Student: The Kohn–Sham system reproduces the current of the interacting electrons. Why, then, is the resistance of a nanojunction not the Landauer resistance computed from the Kohn–Sham transmission?

Lecturer: Because the Kohn–Sham electrons respond to an effective field with external, Hartree and exchange-correlation (xc) parts, whereas the bias consists of the first two. I will show in two ways that the resistance is

R = R_s + R_dyn,   R_dyn = (4/(3e²A)) ∫ η n′²/n⁴ dz.   (1)

Here R_s = 1/G_s = h/(2e²T) is the Landauer resistance, with T the Kohn–Sham transmission per spin at the Fermi energy, summed over modes. The electron charge is −e, n(z) is the ground-state density, η(z) is the xc shear viscosity, and a prime means d/dz.

Student: In what geometry, and with which signs?

Lecturer: A channel of constant cross-section A runs along z between two wide reservoirs, whose density the bias leaves unchanged. Integrals over z cover the channel unless I say otherwise. The density is positive and uniform across the channel, and n′ = 0 at both ends. We work at zero temperature, without a magnetic field, to first order in the bias and in the limit of zero frequency. The current I is positive when electrons move from left to right, toward +z. A voltage is the work done on an electron going that way, divided by e.

I take the electron velocity u to point along z and to be uniform across the channel, with free slip at the walls. In a steady state the same current crosses every plane, so

u(z) = I/(eA n(z)).   (2)

The ground-state density belongs here because u is already of first order.

Student: And where does a viscosity enter a density functional theory?

Lecturer: In the Vignale–Kohn approximation of time-dependent current-density functional theory, the xc force on an electron is −∇v_xc + (1/n)∇·σ. The potential v_xc is the adiabatic local-density one, and σ is a dynamical stress. My premise is that at low frequency σ is the stress of a Newtonian fluid with finite η ≥ 0, no bulk viscosity and no elastic shear term:

σ_ij = η [∂_i u_j + ∂_j u_i − (2/3) δ_ij ∇·u].   (3)

The model keeps this stress in the channel and omits it in the reservoirs.

First derivation: the xc voltage

Lecturer: Let f(z) be the total first-order force on a Kohn–Sham electron, taken to depend on z alone. Linear response gives the current through the plane z as

I(z) = (1/e) ∫ K(z, z₁) f(z₁) dz₁,

where K is the Kohn–Sham response kernel and the integral runs from reservoir to reservoir.

Student: Then the current depends on where the force acts, and a single voltage cannot describe it.

Lecturer: At zero frequency it can. Continuity makes I(z) independent of z for any f, so K does not depend on its first argument. Without a magnetic field, Onsager reciprocity makes K symmetric, so it does not depend on the second either. The Landauer formula for noninteracting electrons identifies this constant as G_s. Splitting the work of f into its three parts gives

I = G_s (V_ext + V_H + V_xc).   (4)

The electrostatic drop V = V_ext + V_H is the bias: since the reservoir densities are unchanged, eV equals the difference of their electrochemical potentials. Writing I = G_s V therefore omits V_xc.

Student: But the work done by an xc potential is a difference of end values, and nothing changes at the ends.

Lecturer: That disposes of the adiabatic part. Its first-order change is (dv_xc/dn) δn, and the density change δn vanishes in both reservoirs. The viscous part depends on the current and has to be computed. For the flow (2), the stress (3) has no off-diagonal elements, and σ_xx and σ_yy exert no force because they vary along z alone. The remaining element is

σ_zz = (2 − 2/3) η u′ = −(4I/(3eA)) η n′/n²,   (5)

and the viscous force on one electron is f_v = σ_zz′/n.

Student: The stress vanishes at both ends, so the total viscous force on the liquid, A ∫ σ_zz′ dz, is zero. How can it produce a voltage?

Lecturer: The total force weights f_v with the density. The voltage is the unweighted integral of f_v, so the factor 1/n survives. Integrate by parts:

eV_xc = ∫ (σ_zz′/n) dz = [σ_zz/n] + ∫ σ_zz n′/n² dz.   (6)

The bracket, taken between the ends, is zero because n′ = 0 there. No derivative of η appears, since we moved the derivative off the whole stress. Inserting (5) gives

V_xc = −I (4/(3e²A)) ∫ η n′²/n⁴ dz = −I R_dyn.   (7)

The xc voltage opposes the current. Equation (4) becomes I = G_s (V − I R_dyn), and solving for V/I gives R = R_s + R_dyn, which is (1).

Second derivation: the heat balance

Student: That result rests on the kernel and on the sign of a force. Can you reach it without either?

Lecturer: Yes, by counting heat. In a steady state the energy stored in the junction, including its Hartree and adiabatic xc parts, is constant. The power IV delivered by the source then equals the heat produced per unit time. I assume two additive contributions: P_s from the relaxation in the reservoirs of electrons that crossed elastically with transmission T, and P_v from viscous deformation in the channel.

For the first, let the states arriving from the left be filled to an energy Δ above those arriving from the right. Counting both spins, electrons in this window cross at the rate 2T/h per unit energy, so I = 2eTΔ/h. An electron crossing at an energy x above the lower level releases x as it relaxes on the right. The hole it leaves releases Δ − x on the left. Hence

P_s = (2T/h) ∫₀^Δ [x + (Δ − x)] dx = 2TΔ²/h = I² R_s.   (8)

Student: But Δ = eV, so you have already spent all the power.

Lecturer: I have not set Δ = eV. The current fixes Δ, and the balance will relate it to V.

For the second contribution, follow a thin slab containing a fixed number of electrons. Its cross-section stays A, so its thickness is proportional to 1/n. Moving at the velocity (2), it stretches along z at the rate

s = d ln(1/n)/dt = −u n′/n = −I n′/(eA n²).   (9)

Its strain-rate tensor is diagonal, with entries (0, 0, s). Removing the isotropic expansion, s/3 along each axis, leaves a traceless tensor d with entries (−s/3, −s/3, 2s/3).

Student: So the slab is sheared although no layer slides past another?

Lecturer: Its shape changes, because it stretches along one axis and keeps its size along the other two. The dissipation function of a Newtonian fluid without bulk viscosity gives the heat per unit volume and time as

q = 2η Σ_ij d_ij² = 2η (1/9 + 1/9 + 4/9) s² = (4/3) η s².   (10)

Insert (9) and integrate over the volume of the channel:

P_v = A ∫ q dz = I² (4/(3e²A)) ∫ η n′²/n⁴ dz = I² R_dyn.   (11)

The balance IV = P_s + P_v, divided by I², gives (1) again. It also answers your objection: Δ = eI R_s = eV − eI R_dyn. Since q ≥ 0, the correction cannot lower the resistance, and it vanishes for a uniform density.

A model contact

Student: How large is it for an atomic point contact in a metal wire?

Lecturer: Take a model contact with constant η and the assumed profile

1/n(z) = (1/n₀) [1 + b exp(−z²/(2w²))],

with the channel ends sent to ±∞. Since n′²/n⁴ is the square of (1/n)′, we need the Gaussian integral ∫ (z²/w⁴) exp(−z²/w²) dz = √π/(2w). It gives

R_dyn = 2√π η b²/(3e²A w n₀²).   (12)

Assume n₀ = 60 nm⁻³, b = 2, w = 0.2 nm, A = 0.1 nm², η = 10⁻⁷ Pa s and T = 1. The results belong to this model and to no particular metal. They are R_s = 12906 Ω and R_dyn = 256 Ω, so the conductance lies 1.94 percent below G_s. At a bias of 1 mV the current is 76.0 nA and V_xc = −0.0194 mV.

Student: In this profile f_v = (4/3) η u″/n has the sign of z² − w². The force pushes the electrons forward on the flanks.

Lecturer: It does. In the first route, the region |z| < w contributes 497 Ω to −V_xc/I and the flanks contribute −241 Ω, which leaves 256 Ω. In the second route no region contributes a negative amount, and integrating the heat gives 256 Ω. The two integrands differ locally and have the same total.

The heat vanishes at the center of the contact, just where the viscous force opposes the current most strongly, as you see in the plot of the two integrands, −f_v/(eI) and Aq/I², against z for our model with b = 2 and w = 0.2 nm. At z = ±w the heat is greatest, while the force passes through zero and turns forward. The signed area under each curve is R_dyn = 256 Ω.

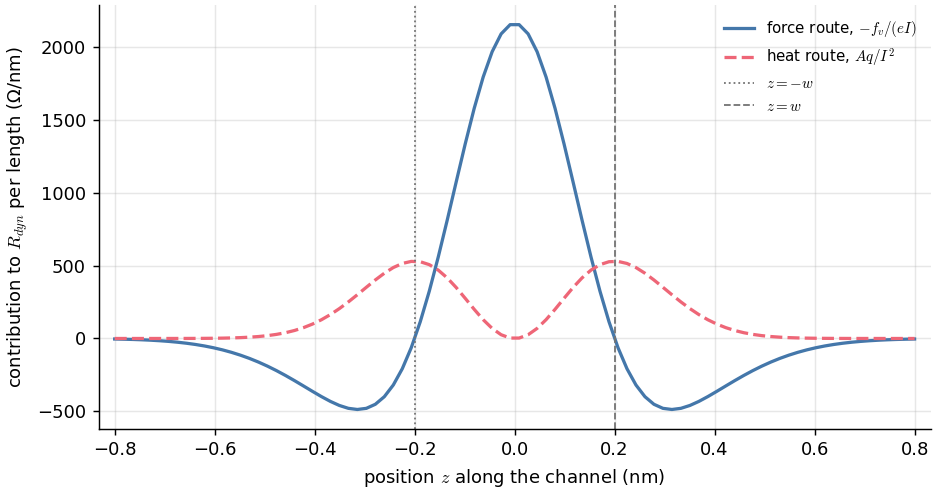

What each route assumes

Student: Then I suspect that you did one calculation twice.

Lecturer: The viscous parts are linked by the identity n u f_v = (u σ_zz)′ − q. Integrated over the channel, it says I V_xc = −P_v. Both routes take the flow (2) and the viscous law (3) as premises, so their agreement tests neither of these. They also share linear response at zero frequency and temperature, the constant cross-section, the flat density at the channel ends and the omission of stress in the reservoirs. They differ in why the two resistances add.

The first route assumes that the viscous force acts on the Kohn–Sham electrons as one more driving field. It needs continuity and reciprocity to make the kernel constant, the Landauer formula to fix that constant, and unchanged reservoir densities to remove the adiabatic term. From these it derives the series law, with no statement about where heat is released.

The second route uses neither the kernel nor the xc force. It assumes a steady energy balance, an elastic conductor whose transmission the viscosity leaves unchanged, and two heats that add at a given current. That additivity is the premise which yields its series law.

Student: And if I drop your premise of zero bulk viscosity?

Lecturer: A bulk viscosity ζ adds ζ δ_ij ∇·u to (3). The stress (5) gains ζu′ and the heat (10) gains ζs², so both routes replace 4η/3 by 4η/3 + ζ and give

R = R_s + (1/(e²A)) ∫ (4η/3 + ζ) n′²/n⁴ dz,

which reduces to (1) for ζ = 0.